# Growth per cycle from precursor liquid density: an estimate mistaken for a ceiling

The density of a liquid precursor fixes the volume per molecule. The two-thirds power of that volume serves as the footprint of one adsorbed molecule, and a full layer of such footprints gives a thickness per deposition cycle. This tutorial applies the estimate to a model of $\mathrm{HfO_2}$ growth from tetrakis(ethylmethylamido)hafnium and water. It shows what goes wrong when the estimate is read as an upper bound, and it derives a bound that allows for ligand loss.

## Model and conventions

One cycle consists of a precursor pulse, a purge, a water pulse and a purge. The growth per cycle $h$ is the film thickness added by one cycle in steady growth on a flat surface. The symbols are:

- $\sigma$: metal atoms added per unit area and cycle
- $M_p$, $\rho_p$: molar mass and liquid density of the precursor, which has one metal atom per molecule
- $M_f$, $\rho_f$: film mass per mole of metal atoms, and film density
- $N$: surface hydroxyl groups per unit area before the precursor pulse
- $k$: number of ligands that an adsorbed molecule has lost by the end of the precursor pulse

The precursor is $\mathrm{HfL_4}$ with $\mathrm{L = N(CH_3)(C_2H_5)}$. Atomic masses give $M_p$ = 410.9 g/mol and, for $\mathrm{HfO_2}$, $M_f$ = 210.5 g/mol. The densities are assumed parameters of the model: $\rho_p$ = 1.3 g/cm³ and $\rho_f$ = 9.5 g/cm³. The hydroxyl density is also assumed, $N$ = 5 nm⁻². All thicknesses calculated below therefore belong to the model.

The premises are:

1. The footprints of the species in the adsorbed layer do not overlap.
2. A species of volume $v$ has the footprint $v^{2/3}$, the face area of a cube of that volume.
3. A ligand leaves the surface as the amine HL, taking its hydrogen from one surface hydroxyl. A molecule loses at most three ligands in the precursor pulse.
4. The water pulse removes the remaining ligands, keeps every metal atom and restores the hydroxyl density $N$.

Two hypothetical runs supply readings. With a precursor pulse of 1 s the growth per cycle is 0.080 nm. With a pulse of 2 s and all else unchanged it is 0.080 nm. The adsorbed layer is taken to be saturated in both runs.

## The attempt that goes wrong

> **This attempt is wrong.** Its faulty line is identified further on.
>
> The volume per molecule in the liquid is $M_p/(\rho_p N_A)$, so an intact molecule has the footprint
>
> $$A_0=\left(\frac{M_p}{\rho_p N_A}\right)^{2/3}. \tag{W1}$$
>
> Every adsorbed molecule covers at least this area. Footprints do not overlap, hence
>
> $$\sigma\le\frac{1}{A_0}. \tag{W2}$$
>
> Each metal atom brings the film volume $M_f/(\rho_f N_A)$. The adsorbed layer therefore cannot add more than
>
> $$h_0=\frac{M_f}{\rho_f N_A}\left(\frac{\rho_p N_A}{M_p}\right)^{2/3}. \tag{W3}$$
>
> For the model, $A_0$ = 0.651 nm² and $h_0$ = 0.0565 nm. The first run gives 0.080 nm. The surplus of 0.0235 nm per cycle, or 29.3 % of the film, must come from deposition that does not limit itself and proceeds at a constant rate during the pulse.
>
> **Wrong answer:** self-limiting growth cannot exceed 0.0565 nm per cycle, and the process has a parasitic component of 0.0235 nm per cycle.

## The symptom

The wrong answer makes a prediction for the second run. Write the growth per cycle as a saturated layer contribution plus a constant rate $r$ times the pulse length $t$:

$$h(t)=h_{\text{layer}}+r\,t .$$

If the surplus of the first run were the term $r\,t$, it would scale with the pulse length. The longer pulse would then give 0.103 nm per cycle. The reading is 0.080 nm.

Two readings determine the two unknowns:

$$r=\frac{h(t_2)-h(t_1)}{t_2-t_1},\qquad h_{\text{layer}}=h(t_1)-r\,t_1 .$$

The readings are equal, so $r=0$ and $h_{\text{layer}}$ = 0.0800 nm. The whole thickness comes from the saturated layer, and this layer exceeds the alleged ceiling.

The same conflict appears as an area. The reading corresponds to $\sigma=h\rho_f N_A/M_f$ = 2.17 nm⁻² and leaves each metal atom an area of 0.460 nm². An intact molecule needs 0.651 nm². In this model, a layer made of intact molecules cannot reach the measured density.

## The faulty line

The fault lies in the sentence before (W2): "Every adsorbed molecule covers at least this area." Equation (W1) gives the footprint of a molecule that still has four ligands. By premise 3, the surface reaction removes some of them:

$$k\,\mathrm{OH^*}+\mathrm{HfL_4}\;\rightarrow\;(\mathrm{O^*})_k\mathrm{HfL}_{4-k}+k\,\mathrm{HL}.$$

The asterisk marks atoms bound to the surface. The released amine no longer takes up area in the layer. What remains has a smaller volume than the intact molecule and, by premise 2, a smaller footprint. Inequality (W2) holds for $k=0$ throughout the layer. It does not follow once ligands are lost.

Expression (W3) itself survives with another meaning: it is the growth per cycle of a full layer of intact molecules.

## The mended derivation

### Step 1: from metal atoms to thickness

By premise 4 every metal atom of the adsorbed layer ends up in the film. An area $S$ receives $\sigma S$ metal atoms per cycle, which form a film of mass $\sigma S M_f/N_A$. Division by $\rho_f S$ gives

$$h=\sigma\,\frac{M_f}{\rho_f N_A}. \tag{1}$$

A full layer of intact molecules has $\sigma=1/A_0$, and equation (1) returns $h_0$.

### Step 2: footprint after ligand loss

Let the metal core hold a share $c$ of the molecular volume, and let the four ligands share the rest equally. One ligand then holds the share $f=(1-c)/4$. The core share is an assumed parameter, $c$ = 0.1. With additive volumes, a molecule that has lost $k$ ligands has the footprint

$$A_k=A_0\,(1-kf)^{2/3}. \tag{2}$$

The oxygen atoms that anchor it are counted with the surface. A full layer in which every molecule has lost $k$ ligands gives

$$h_k=h_0\,(1-kf)^{-2/3}. \tag{3}$$

This exceeds $h_0$ for $k\ge1$. The liquid density enters through $h_0$, while the correction factor depends on $k$ and $c$.

### Step 3: two budgets for a mixed layer

A real count must allow species with different $k$ side by side. Let $n_k$ be the number per unit area of species that have lost $k$ ligands, with $k=0,1,2,3$. Then $\sigma=\sum_k n_k$, and the layer obeys two budgets:

$$\sum_k n_kA_k\le1,\qquad q=\sum_k k\,n_k\le N. \tag{4}$$

The first is the area budget. The second is the hydroxyl budget, in which $q$ is the number of ligands released per unit area.

### Step 4: a lower limit on every footprint

Treat $k$ in equation (2) as continuous. The second derivative is

$$\frac{d^2}{dk^2}(1-kf)^{2/3}=-\frac{2}{9}f^2(1-kf)^{-4/3}<0 .$$

The footprint is therefore a concave function of $k$, and between $k=0$ and $k=3$ it lies on or above the chord joining its end points:

$$A_k\ge A_0-k\,d,\qquad d=\frac{A_0-A_3}{3}. \tag{5}$$

Here $d$ is the mean area saved per lost ligand when three ligands leave.

### Step 5: the ceiling

Insert (5) in the area budget:

$$1\ge\sum_k n_kA_k\ge A_0\sigma-d\,q .$$

Hence $A_0\sigma\le1+dq\le1+dN$. With equation (1),

$$\boxed{\,h\le h_0\,(1+N d)\,} \tag{6}$$

The factor in parentheses is what the wrong attempt lacks. For $N=0$ no ligand can leave, and the ceiling falls back to $h_0$.

### Step 6: can the budgets reach the ceiling?

Equality in (6) requires both budgets to be used up and the chord to be met, so the layer may contain $k=0$ and $k=3$. The two budgets then give

$$n_3=\frac N3,\qquad n_0=\frac{1-NA_3/3}{A_0}.$$

Both numbers are non-negative if $NA_3\le3$. In the model they are $n_0$ = 0.749 nm⁻² and $n_3$ = 1.67 nm⁻², so the budgets allow equality. If $NA_3>3$, the area budget gives the tighter limit $\sigma\le1/A_3$, because no footprint is smaller than $A_3$. The two limits agree at $NA_3=3$.

## Size of the error in the hafnium oxide model

The table lists full layers with a single value of $k$. Its fourth column is the number of hydroxyls that such a layer consumes, $k/A_k$.

| $k$ | $A_k$ (nm²) | $1/A_k$ (nm⁻²) | Hydroxyls used (nm⁻²) | $h_k$ (nm) |
|---|---|---|---|---|
| 0 | 0.651 | 1.54 | 0 | 0.0565 |
| 1 | 0.549 | 1.82 | 1.82 | 0.0670 |
| 2 | 0.437 | 2.29 | 4.58 | 0.0842 |
| 3 | 0.308 | 3.25 | 9.75 | 0.120 |

With $N$ = 5 nm⁻², the hydroxyl budget allows the full layers with $k=1$ and $k=2$. It forbids the full layer with $k=3$. The reading of 0.080 nm lies between $h_1$ and $h_2$.

The area saved per lost ligand is $d$ = 0.114 nm². Equation (6) then gives the ceiling

$$h_{\max}=h_0(1+Nd),$$

which equals 0.0889 nm per cycle. The comparison is:

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Ceiling on layer growth per cycle (nm) | 0.0565 | 0.0889 |
| Parasitic growth required by the first reading (nm) | 0.0235 | 0 |

The mended ceiling is 1.57 times the alleged one. Put the other way, the wrong attempt sets the ceiling 36.4 % too low. The reading lies below the mended ceiling, so it does not call for a parasitic component.

The mended ceiling is compared with the alleged one as the hydroxyl density $N$ varies, with the densities held at $\rho_p$ = 1.3 g/cm³ and $\rho_f$ = 9.5 g/cm³ and the core share at $c$ = 0.1. The two agree only at $N=0$; the mended ceiling then rises, passes the reading at $N$ = 3.63 nm⁻², below the assumed 5 nm⁻², and becomes flat at $NA_3=3$, where the area budget takes over.

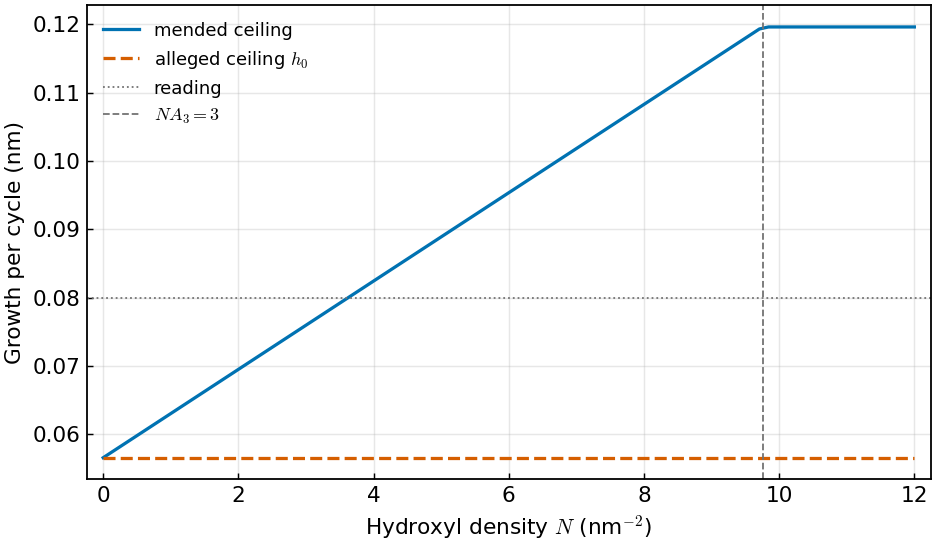

Could an error in the liquid density explain the reading instead? Equation (W3) scales as $\rho_p^{2/3}$. To raise $h_0$ to the reading, the density would have to be multiplied by $(h/h_0)^{3/2}$ = 1.68, which means 2.19 g/cm³ in place of the assumed 1.3 g/cm³.

## What the reading says about ligand loss

The chain in step 5 can be read in the other direction. For a known $\sigma$, it sets a minimum for the ligands released during the precursor pulse:

$$q\ge\frac{A_0\sigma-1}{d}. \tag{7}$$

The first run requires $q\ge$ 3.63 nm⁻², or at least 1.67 ligands per hafnium atom on average. This demand is below the assumed hydroxyl density, so the two budgets are compatible with the reading. A measured release below this minimum would contradict at least one premise or parameter of the model.

## If the purge removes intact molecules

The ceiling (6) admits molecules with $k=0$ that stay on the surface through the purge. Suppose now that every molecule that stays has lost at least one ligand. The chord then runs from $k=1$ to $k=3$:

$$A_k\ge A_1-(k-1)e,\qquad e=\frac{A_1-A_3}{2}.$$

Summation over the layer gives $1\ge(A_1+e)\sigma-e\,q$. With $q\le N$ and equation (1),

$$h\le\frac{M_f}{\rho_fN_A}\,\frac{1+eN}{A_1+e}. \tag{8}$$

In the model this is 0.0881 nm per cycle. It is lower than the ceiling from (6) and still above the reading. The verdict on the wrong attempt therefore does not depend on intact molecules surviving the purge.

## Two checks to work through

**Check 1. How large may the core share be before the reading exceeds the ceiling (6)?**

From $f=(1-c)/4$ follows $1-3f=(1+3c)/4$, so

$$d=\frac{A_0}{3}\left[1-\left(\frac{1+3c}{4}\right)^{2/3}\right].$$

A larger core share lowers $d$ and with it the ceiling. Setting $h_0(1+Nd)$ equal to the reading $h$ and solving for $c$ gives

$$c^*=\frac13\left\{4\left[1-\frac{3}{NA_0}\left(\frac{h}{h_0}-1\right)\right]^{3/2}-1\right\}.$$

The result is $c^*$ = 0.314. The assumed share of 0.1 is smaller, so the reading stays below the ceiling.

**Check 2. Is $h_0$ at least a lower bound?**

Let every adsorbed molecule lose three ligands. The hydroxyl budget then gives $\sigma\le N/3$. This is less than $1/A_0$ whenever $N<3/A_0$, which is 4.61 nm⁻² in the model. On a surface with fewer hydroxyls than that, such a layer grows by less than $h_0$ per cycle.

The intact-molecule estimate is thus neither an upper nor a lower bound on self-limiting growth. Under the stated premises, the upper bound is (6), and it needs the hydroxyl density and the area saved per lost ligand in addition to the two densities.